# Weaker disorder at the centre and edge of a band

An infinite chain has nearest-neighbour hopping $t$ and independent random site energies, drawn from a Cauchy distribution of half-width $\gamma$. Its eigenstates fall off as $e^{-\lambda|n|}$ with site number $n$, so the localization length is $1/\lambda$ sites. The figure shows the exact $\lambda$; without disorder, the band runs from $-2t$ to $2t$.

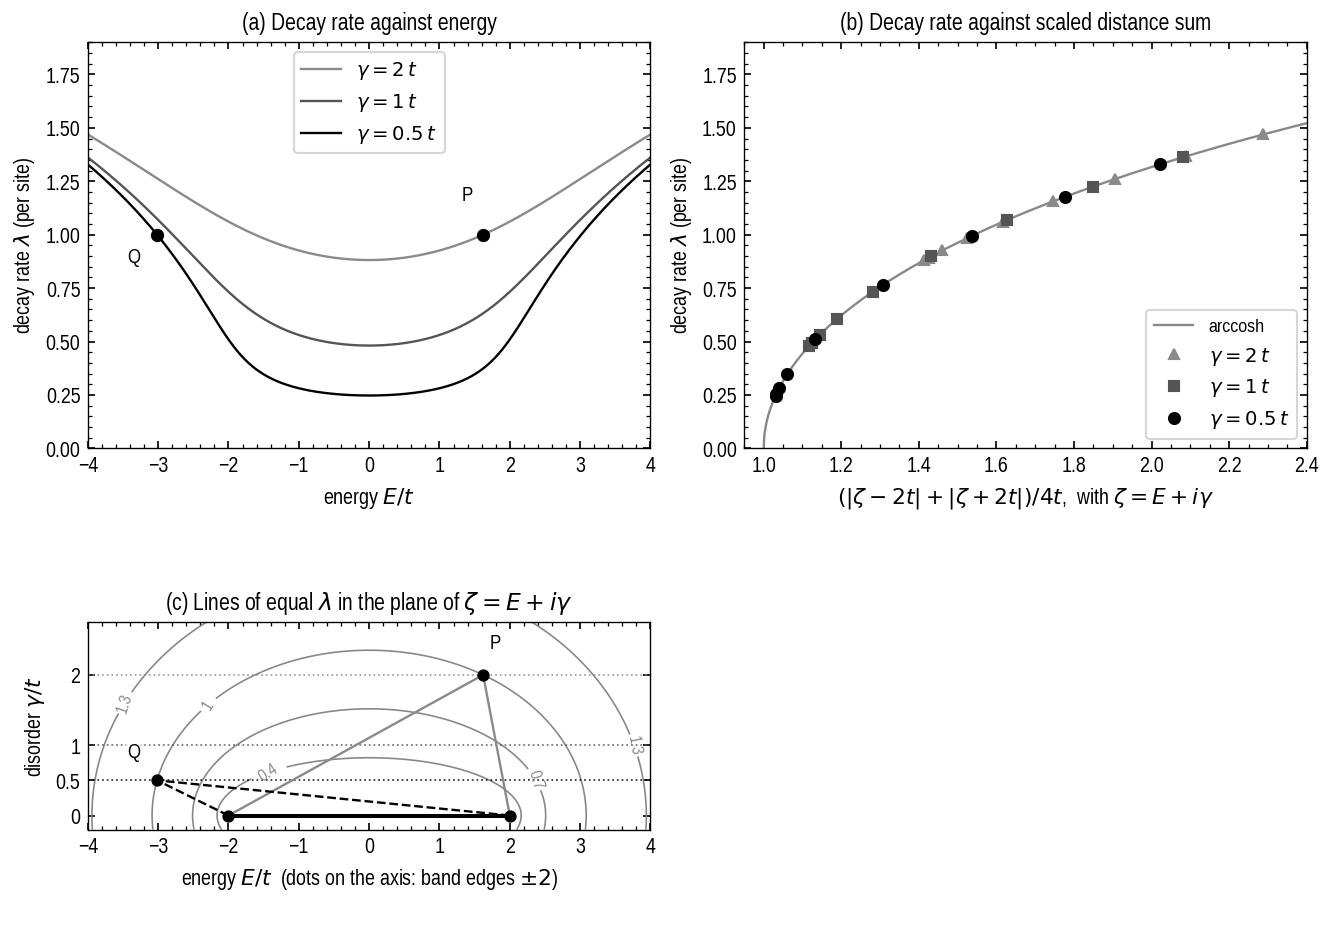

**Question.** Start on the black curve in panel (a) and reduce $\gamma$ fourfold, from $0.5\,t$ to $0.125\,t$. By about what factors does the localization length grow at the band centre, $E=0$, and at the band edge, $E=2t$?

- **A.** 4 at the centre, 4 at the edge
- **B.** 16 at the centre, 2.5 at the edge
- **C.** 4 at the centre, 2 at the edge
- **D.** 2 at the centre, 2 at the edge

## Answer: C

Panel (c) turns the problem into one about string. Pin its ends to the two dots at the band edges and pull it taut to the point $\zeta=E+i\gamma$. The string's length fixes the decay rate:

$$|\zeta-2t|+|\zeta+2t|=4t\cosh\lambda .$$

This is why the lines of equal $\lambda$ are ellipses, and why P and Q share one.

On the thick segment the string has length $4t$ and $\lambda=0$. Now lift the point by a small $\gamma$. Above the centre, both halves merely tilt, and the extra length is about $\gamma^2/2t$. Above an edge, one part rises straight from its pin, and the extra length is about $\gamma$.

For small $\lambda$, the extra length is also $4t(\cosh\lambda-1)\approx2t\lambda^2$. Therefore

$$\lambda_{\text{centre}}\approx\frac{\gamma}{2t},\qquad
\lambda_{\text{edge}}\approx\sqrt{\frac{\gamma}{2t}} .$$

A fourfold cut in $\gamma$ divides the first by 4 and the second by 2.

## Why the others fail

**A** treats the edge like the centre. In panel (a), compare the grey and black curves at $E=2t$: their $\gamma$ values differ fourfold. The ratio of their heights is already close to the edge rule.

**B** uses the weak-disorder laws for site energies of finite variance: $\lambda$ grows as the square of the disorder width inside the band and as its $2/3$ power at the edge. A Cauchy distribution has no finite variance, and its tails change both powers.

**D** takes the square-root start of the curve in panel (b) as the whole dependence on $\gamma$. But the horizontal axis there is string length divided by $4t$. At the centre, the extra length is itself quadratic in $\gamma$, so the square root returns a linear law.